## Signal-to-noise ceiling of a free-running counting imager

### Model and result

Each pixel of the imager is an avalanche diode with a counter. Photons that would trigger a ready diode arrive as a Poisson process of constant rate $r$, the true rate. We take $r$ proportional to the photon flux, so the two have the same relative uncertainty. Each count is followed by a fixed dead time $d$. Arrivals during the dead time are lost and do not extend it, and at its end the diode is ready at once. The counter records $N$ counts in an exposure $t$. The model has no dark counts, afterpulses, cross-talk or counter overflow, and $d$ and $t$ are known. We call $x=rd$ the load.

A Poisson process has no memory, so the interval between counts is $d$ plus an exponential wait of mean $1/r$. Successive intervals are independent, with mean and variance

$$\mu=d+\frac1r=\frac{1+x}{r},\qquad \sigma^2=\frac1{r^2}.$$

We work to leading order in a long exposure: $t\gg d$, and the standard deviation $\sigma_N$ of the count is much larger than one, so that $N$ can be treated as continuous. By the central limit theorem, the time needed for $\bar N=t/\mu$ counts is Gaussian with variance $\bar N\sigma^2$. A delay $\delta T$ in that time lowers the count at the end of the exposure by $\delta T/\mu$. Hence $\sigma_N^2=\bar N\sigma^2/\mu^2$, and

$$\bar N=\frac{rt}{1+x},\qquad \sigma_N^2=\frac{rt}{(1+x)^3}.\tag{1}$$

Solving the first relation for the rate gives the estimate

$$\hat r=\frac{N}{t-Nd},$$

the count divided by the live time. The live time has a relative fluctuation $x/[(1+x)\sqrt{\bar N}]$, which is small because $\bar N>\sigma_N^2\gg1$. We may therefore linearise about $\bar N$, where $\partial\hat r/\partial N=(1+x)^2/t$. The variance of the estimate is

$$\sigma_r^2=\frac{(1+x)^4}{t^2}\,\sigma_N^2=\frac{r(1+x)}{t}.\tag{2}$$

The signal-to-noise ratio of the inferred flux, defined as $S=r/\sigma_r$, is then

$$S=\sqrt{\frac{rt}{1+rd}}=\sqrt{\bar N},\qquad \frac1{S^2}=\frac1{rt}+\frac dt.\tag{3}$$

More light reduces the first term of $1/S^2$ and leaves the second unchanged. Within the premises above, $S$ therefore levels off at the ceiling

$$S_{\max}=\sqrt{t/d}.$$

With $f=\bar Nd/t=x/(1+x)$, the fraction of the exposure spent dead, the result reads $S=S_{\max}\sqrt f$.

### The question

A high-speed imager has $d$ = 6 ns and $t$ = 10 µs, and its pixel receives a true rate of 50 MHz. Marking this baseline by the subscript 0, we have $x_0$ = 0.30, $f_0$ = 0.231 and $S_0$ = 19.6, under a ceiling of 40.8.

In which direction, and by what factor $G=S/S_0$, does the signal-to-noise ratio change in each of the following cases? Each starts from the baseline.

- **A.** The true rate is doubled.
- **B.** The true rate is raised tenfold.
- **C.** The exposure is doubled.
- **D.** The dead time is halved.
- **E.** The pixel is divided into four independent diodes, each with dead time $d$. They share the light equally and without loss, and their rate estimates are added.
- **F.** A Poisson background of known rate $b$ = 50 MHz, equal to the signal rate, is added and then subtracted from the estimate.

### Prediction by reasoning

Logarithmic differentiation of (3) gives the three sensitivities

$$\frac{\partial\ln S}{\partial\ln r}=\frac{1-f}{2},\qquad \frac{\partial\ln S}{\partial\ln t}=\frac12,\qquad \frac{\partial\ln S}{\partial\ln d}=-\frac f2.\tag{4}$$

At the baseline the first is 0.385 and the last is −0.115. The second derivative of $\ln S$ with respect to either $\ln r$ or $\ln d$ is $-f(1-f)/2$, which is negative. A concave curve lies below its tangent, so a power law with the baseline exponent gives an upper bound on $G$ for a change of $r$ or of $d$.

**A.** More light gives more counts, so $S$ rises. The diode also spends more of the exposure dead, so the gain falls short of $\sqrt2$. The tangent bound is $G<2^{(1-f_0)/2}$ = 1.31.

**B.** Again $S$ rises, and the tangent bound is $10^{(1-f_0)/2}$ = 2.42. The ceiling has not moved and sets a tighter limit, $G<S_{\max}/S_0=1/\sqrt{f_0}$ = 2.08.

**C.** Both terms of $1/S^2$ are inversely proportional to $t$. Thus $S$ and its ceiling both rise by $\sqrt2$, whatever the load.

**D.** The ceiling rises by $\sqrt2$, but the term $d/t$ makes up just the fraction $f_0$ of $1/S_0^2$. The ratio itself therefore rises by less, with $G<2^{f_0/2}$ = 1.08.

**E.** Each diode has rate $r/4$ and load $x/4$. By (2), the four independent variances add to $r(1+x/4)/t$, as for a single diode with dead time $d/4$. The ceiling doubles, and $S$ rises more than in D. It stays below the value $\sqrt{rt}$ of a counter without dead time, so $G<\sqrt{1+x_0}$ = 1.14.

**F.** The diode sees the same total rate as in A, so the estimate has the same absolute uncertainty. The wanted signal is half as large, so $G$ is half that of A, and $G$ < 0.653. A counter without dead time would have $G=1/\sqrt2$. The loss here is greater because the background both adds shot noise and takes away live time.

### Calculation

All six cases are covered by $M$ equal diodes sharing a total rate $r+b$. The load per diode is now $x=(r+b)d/M$. Adding the independent contributions from (1) and (2) gives, for the whole pixel,

$$\bar N=\frac{(r+b)t}{1+x},\qquad \sigma_N^2=\frac{(r+b)t}{(1+x)^3},\qquad S=r\sqrt{\frac{t}{(r+b)(1+x)}}.\tag{5}$$

For large $r$ at fixed $b$, this $S$ tends to $S_{\max}=\sqrt{Mt/d}$. Equation (5) yields the following values.

| Case | $x$ | $\bar N$ | $\sigma_N$ | $S$ | $S_{\max}$ | $G$ | Prediction |
|---|---|---|---|---|---|---|---|
| Baseline | 0.300 | 384.6 | 15.1 | 19.6 | 40.8 | 1 | |
| A: $2r$ | 0.600 | 625.0 | 15.6 | 25.0 | 40.8 | 1.27 | below 1.31 |
| B: $10r$ | 3.000 | 1250.0 | 8.8 | 35.4 | 40.8 | 1.80 | below 2.08 |
| C: $2t$ | 0.300 | 769.2 | 21.3 | 27.7 | 57.7 | 1.41 | $\sqrt2$ |
| D: $d/2$ | 0.150 | 434.8 | 18.1 | 20.9 | 57.7 | 1.06 | below 1.08 |
| E: $M=4$ | 0.075 | 465.1 | 20.1 | 21.6 | 81.6 | 1.10 | below 1.14 |
| F: $b=r$ | 0.600 | 625.0 | 15.6 | 12.5 | 40.8 | 0.637 | below 0.653 |

Every predicted sign and bound is met. Cases A and C deliver the same mean number of photons, yet A improves $S$ by 27.5% and C by 41.4%. The difference arises because the dead fraction grows to 0.375 in A and stays at 0.231 in C.

### Consequences

In B the count fluctuates less than at the baseline, although its mean is larger. Its own ratio $\bar N/\sigma_N$ is 141, above the ceiling. This ratio does not measure the precision of the flux: since $\partial\ln\bar N/\partial\ln r=1/(1+x)$, a relative error in the count becomes a relative error $1+x$ times larger in the rate. Dividing by $1+x$ recovers $S$ = 35.4.

The benefit of a shorter dead time depends on the load. By (4), a small fractional decrease of $d$ gains more than the same fractional increase of $r$ when $f>1/2$, that is, when $x>1$. Halving $d$ improves $S$ by 6.3% at the baseline and by 26.5% at the rate of case B.

Finally, (3) can be solved for the factor $k$ by which the rate must grow to give a chosen gain:

$$k=\frac{G^2(1-f_0)}{1-G^2f_0}.$$

A gain of 1.5 needs 3.60 times the light, or 2.25 times the exposure. The factor $k$ diverges as $G$ approaches $1/\sqrt{f_0}$ = 2.08. A gain beyond that value requires a higher ceiling $\sqrt{Mt/d}$, through a longer exposure, a shorter dead time or more diodes per pixel.

The plot below shows $S$ from (5) against the true rate, in units of $r_0$ = 50 MHz, for the baseline pixel ($d$ = 6 ns, $t$ = 10 µs) and for the changes C to F, with $b$ held at 50 MHz in F. The baseline curve, on which A and B lie at $r/r_0=2$ and 10, follows $\sqrt{rt}$ in weak light and levels off at 40.8, a ceiling that F also approaches. A longer exposure raises $S$ by the same factor at every rate, whereas a shorter dead time or more diodes help appreciably only when the load is high.

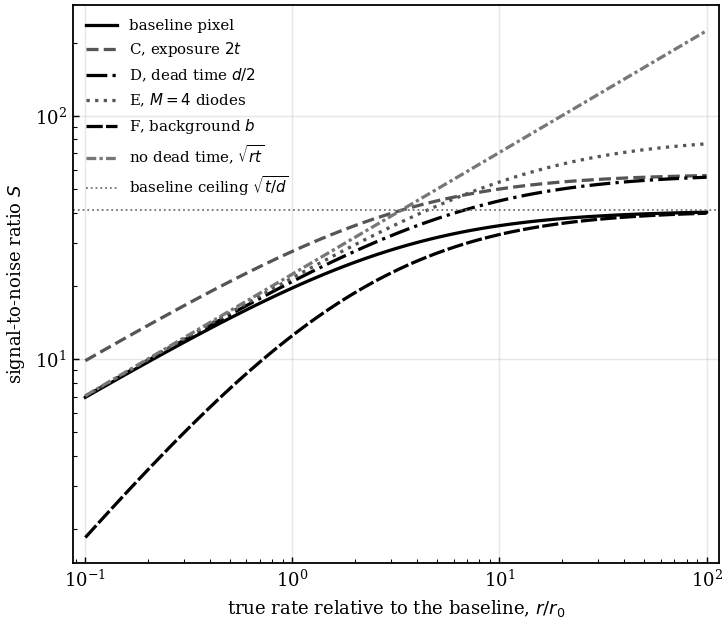

